\section{Finite modulator length and the stability window of a microbucket}
\label{app:thick}

\subsection{The window and the assumption behind it}

A steady-state microbucket is described here by the longitudinal position $z$ of an electron relative to the synchronous electron, positive ahead of it, and by the relative energy deviation $\delta$. The synchronous electron sits at a zero crossing of the laser-induced energy change. One turn consists of an energy kick in a laser modulator followed by passage through the rest of the ring,
\begin{equation}
\delta_1=\delta_0-hz_0,\qquad z_1=z_0+R\,\delta_1 ,
\label{eq:thinmap}
\end{equation}
where $h$ is the energy chirp and $R$ is the $R_{56}$ of the ring outside the modulator. The sign convention makes $R$ positive when an electron of higher energy moves ahead, and $R>0$ is taken throughout. In matrix form, acting on the column $(z,\delta)$,
\begin{equation}
M_0=\begin{pmatrix}1&R\\0&1\end{pmatrix}
\begin{pmatrix}1&0\\-h&1\end{pmatrix}
=\begin{pmatrix}1-hR&R\\-h&1\end{pmatrix},
\qquad \operatorname{tr}M_0=2-hR .
\label{eq:thinmatrix}
\end{equation}

The determinant is 1, so the eigenvalues are $\lambda$ and $1/\lambda$, with sum $\operatorname{tr}M_0$. For $|\operatorname{tr}M_0|<2$ they are distinct and lie on the unit circle, and all orbits are bounded. For $|\operatorname{tr}M_0|>2$ one of them has modulus above 1. At $|\operatorname{tr}M_0|=2$ the eigenvalues coincide while the off-diagonal element $R$ is nonzero, so the matrix is not a multiple of the identity and some orbits grow linearly with the turn number. Bounded motion for all initial conditions therefore requires
\begin{equation}
0<hR<4 .
\label{eq:thinwindow}
\end{equation}

The assumption examined here enters in the first half of Eq.~(\ref{eq:thinmap}): $z$ keeps the value $z_0$ while the whole energy change accumulates. The modulator is treated as a point. In an undulator of finite length, however, an energy deviation changes $z$ during the interaction, and the changed $z$ alters the remaining energy exchange. The other premises are retained: linear motion with $|kz|\ll1$, where $k=2\pi/\lambda_L$ and $\lambda_L$ is the laser wavelength, no radiation damping or excitation, and no coupling to transverse motion.

\subsection{Slippage inside the undulator}

Consider a planar undulator with $N_u$ periods of length $\lambda_u$ and deflection parameter $K$. To order $\gamma^{-2}$, the longitudinal velocity averaged over one period is
\begin{equation}
\frac{\bar v_z}{c}=1-\frac{1+K^2/2}{2\gamma^2} .
\label{eq:velocity}
\end{equation}
At resonance the light advances by one wavelength relative to the synchronous electron in each period, which gives
\begin{equation}
\lambda_L=\lambda_u\,\frac{1+K^2/2}{2\gamma_0^2} .
\label{eq:resonance}
\end{equation}
An electron with $\gamma=\gamma_0(1+\delta)$ gains on the synchronous one over the length $N_u\lambda_u$ by
\begin{equation}
\Delta z=N_u\lambda_u\,\frac{1+K^2/2}{2\gamma_0^2}
\left[1-\frac{1}{(1+\delta)^2}\right]
=2N_u\lambda_L\,\delta+O(\delta^2).
\label{eq:slip}
\end{equation}
The modulator thus has its own longitudinal dispersion
\begin{equation}
r=2N_u\lambda_L>0 .
\label{eq:r}
\end{equation}
It depends on the number of periods and the laser wavelength. The beam energy has dropped out through the resonance condition.

\subsection{The modulator as a thick element}

Let the laser amplitude be uniform along the undulator, and let $s$ run from 0 at the entrance to 1 at the exit. After averaging over the undulator period, the linear equations of motion are
\begin{equation}
\frac{dz}{ds}=r\,\delta,\qquad \frac{d\delta}{ds}=-h\,z .
\label{eq:ode}
\end{equation}
Here $h$ remains the total chirp that would result if $z$ were held fixed, so that $r\to0$ at fixed $h$ restores the point kick. For $h>0$ define $\varphi=\sqrt{hr}$. Integration of Eq.~(\ref{eq:ode}) gives the modulator matrix, and multiplication by the ring matrix gives the one-turn matrix
\begin{equation}
M=\begin{pmatrix}1&R\\0&1\end{pmatrix}
\begin{pmatrix}\cos\varphi&(r/\varphi)\sin\varphi\\
-(h/\varphi)\sin\varphi&\cos\varphi\end{pmatrix},
\label{eq:thickmatrix}
\end{equation}
with trace
\begin{equation}
\operatorname{tr}M=2\cos\varphi-hR\,\frac{\sin\varphi}{\varphi} .
\label{eq:thicktrace}
\end{equation}
Both factors have determinant 1, so the trace criterion applies as before.

For $h<0$, put $\kappa=\sqrt{|h|r}$. The trace becomes $2\cosh\kappa+|h|R\sinh\kappa/\kappa$, which exceeds 2. At $h=0$ the matrix is a pure drift with dispersion $R+r$, and $z$ grows linearly for $\delta\ne0$. The lower edge of the window therefore stays at $h=0$.

For the upper edge, set $u=\varphi/2$ and $\sigma=r/R$, so that $hR=4u^2/\sigma$. The half-angle formulas yield
\begin{equation}
\operatorname{tr}M+2=4\cos u\left(\cos u-\frac{u\sin u}{\sigma}\right),
\label{eq:plus}
\end{equation}
\begin{equation}
\operatorname{tr}M-2=-4\sin u\left(\sin u+\frac{u\cos u}{\sigma}\right).
\label{eq:minus}
\end{equation}
On $0<u<\pi/2$ the right side of Eq.~(\ref{eq:minus}) is negative, so the limit $+2$ is not reached. In Eq.~(\ref{eq:plus}) the bracket vanishes where
\begin{equation}
u\tan u=\sigma .
\label{eq:edge}
\end{equation}
The left side increases from 0 to infinity on this interval, so there is one root $u_*$. Motion is bounded for $0<u<u_*$ and unbounded for $u_*\le u<\pi/2$; at $u_*$ itself the lower-left element of $M$ is nonzero, which again gives linear growth. The window connected to $h=0$ is
\begin{equation}
0<hR<Y,\qquad Y=\frac{4u_*^2}{\sigma}=4u_*\cot u_* .
\label{eq:thickwindow}
\end{equation}
Just above $u=\pi/2$, that is $hr=\pi^2$, both factors in Eq.~(\ref{eq:plus}) are negative and a further stable interval begins. Its onset $hR=\pi^2/\sigma$ moves to infinity as $r\to0$. The results below concern the first window.

\subsection{The first correction}

Expanding Eq.~(\ref{eq:thicktrace}) in $r$ at fixed $h$ and $R$ gives
\begin{equation}
\operatorname{tr}M=2-hR-hr\left(1-\frac{hR}{6}\right)+O(r^2).
\label{eq:firsttrace}
\end{equation}
The term $-hr$ comes from $2\cos\varphi$. The term $+h^2Rr/6$ comes from $\sin\varphi/\varphi$, the factor by which motion during the interaction weakens the net kick. At the point-kick edge $hR=4$ the second term cancels two thirds of the first.

For the edge itself, use $u\tan u=u^2+u^4/3+2u^6/15+\dots$ in Eq.~(\ref{eq:edge}) and solve order by order,
\begin{equation}
u_*^2=\sigma-\frac{\sigma^2}{3}+\frac{4\sigma^3}{45}+O(\sigma^4).
\label{eq:useries}
\end{equation}
Insertion in Eq.~(\ref{eq:thickwindow}) gives
\begin{equation}
Y=4-\frac{4}{3}\frac{r}{R}+\frac{16}{45}\left(\frac{r}{R}\right)^2+O\!\left(\frac{r^3}{R^3}\right).
\label{eq:firstedge}
\end{equation}
To first order, the largest permitted chirp is lowered by the fraction
\begin{equation}
\frac{4-Y}{4}\simeq\frac{r}{3R}=\frac{2N_u\lambda_L}{3R} .
\label{eq:fraction}
\end{equation}

A simpler repair would place a point kick at the centre of the undulator, with a drift of dispersion $r/2$ on each side. The trace is then $2-h(R+r)$ and the upper edge is $hR=4/(1+\sigma)=4-4\sigma+\dots$. This has the correct sign but three times the first-order shift, because it omits the weakening of the kick. Near $h=0$, by contrast, Eq.~(\ref{eq:thicktrace}) gives $\operatorname{tr}M=2-h(R+r)+O(h^2)$, and the central kick reproduces the trace to first order in $h$.

The upper edge $Y$ of the thick modulator is compared in the figure with its first-order expansion, the central-kick estimate and the point-kick limit, all as functions of $r/R$. The first-order line follows $Y$ closely at small $r/R$ and then falls below it, while the central kick puts the edge too low over the whole range shown.

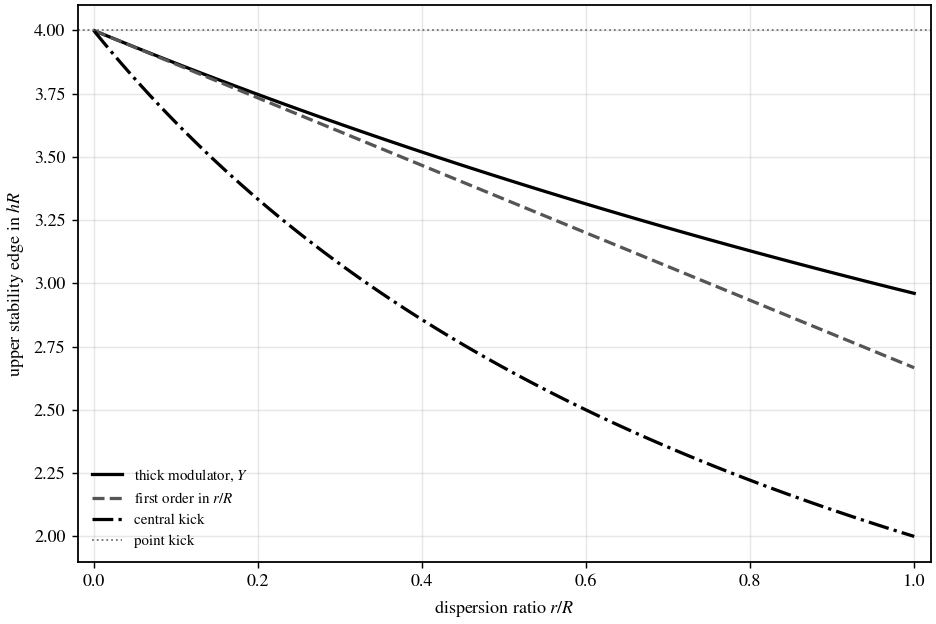

The sign of the correction also depends on which dispersion is quoted. With the total $T=R+r$, Eq.~(\ref{eq:firstedge}) becomes
\begin{equation}
hT<4+\frac{8}{3}\frac{r}{T}+O\!\left(\frac{r^2}{T^2}\right).
\label{eq:total}
\end{equation}
The limit on $hT$ thus rises while the limit on $hR$ falls. Both statements describe the same largest chirp.

\subsection{Size for a 1064 nm modulator at 400 MeV}

The total electron energy is $E=$ 400 MeV, which corresponds to $\gamma_0=$ 783. The model ring has an assumed external dispersion $R=$ 400 $\mu$m and an assumed number of undulator periods $N_u=$ 20. Equation~(\ref{eq:r}) gives $r=$ 42.56 $\mu$m, hence $\sigma=$ 0.106. The first-order edge is $hR=$ 3.858, and the root of Eq.~(\ref{eq:edge}) gives $Y=$ 3.862. The permitted chirp is lower than the point-kick value by 3.45 \%. The next stable interval begins at $hR=$ 92.8.

The chirp translates into an energy modulation. If $\Delta E$ is the peak energy change at fixed $z$, the kick is $-(\Delta E/E)\sin kz$, so $h=k\,\Delta E/E$ and
\begin{equation}
\Delta E_{\max}=\frac{E\lambda_L}{2\pi R}\,Y
\simeq\frac{2E\lambda_L}{\pi R}\left(1-\frac{2N_u\lambda_L}{3R}\right).
\label{eq:energy}
\end{equation}
The point kick predicts a limit of 677 keV. The finite modulator lowers it to 654 keV, a difference of 23.4 keV.

The dependence on undulator length follows when $R$ is kept at 400 $\mu$m and the assumed number of periods is varied:

\begin{center}
\begin{tabular}{ccccc}
\hline
$N_u$ & $r$ ($\mu$m) & $Y$, first order & $Y$, from root & reduction (\%)\\
\hline
10 & 21.28 & 3.929 & 3.930 & 1.75\\
20 & 42.56 & 3.858 & 3.862 & 3.45\\
40 & 85.12 & 3.716 & 3.732 & 6.71\\
\hline
\end{tabular}
\end{center}

The correction can change the verdict on a working point. Take the assumed value $hR=$ 3.9 with $N_u=$ 20. Equation~(\ref{eq:thinmatrix}) gives a trace of −1.90, inside the stable range. Equation~(\ref{eq:thicktrace}) gives −2.037, outside it. The eigenvalue of larger modulus then has modulus
\begin{equation}
g=\frac{|\operatorname{tr}M|}{2}+\sqrt{\frac{(\operatorname{tr}M)^2}{4}-1} ,
\label{eq:growth}
\end{equation}
which evaluates to 1.21. The component along the growing eigenvector increases tenfold in 12.1 turns, within the linear model.

Equation~(\ref{eq:fraction}) also sets a condition for using the point kick at the upper edge. For a permitted relative shift $\epsilon$, the first-order requirement is
\begin{equation}
N_u<\frac{3\epsilon R}{2\lambda_L} .
\label{eq:criterion}
\end{equation}
With $\epsilon=$ 1 \% and the same model ring, the right side is 5.64. The ratio of modulator dispersion to ring dispersion, rather than the undulator length by itself, determines the correction to the stability window.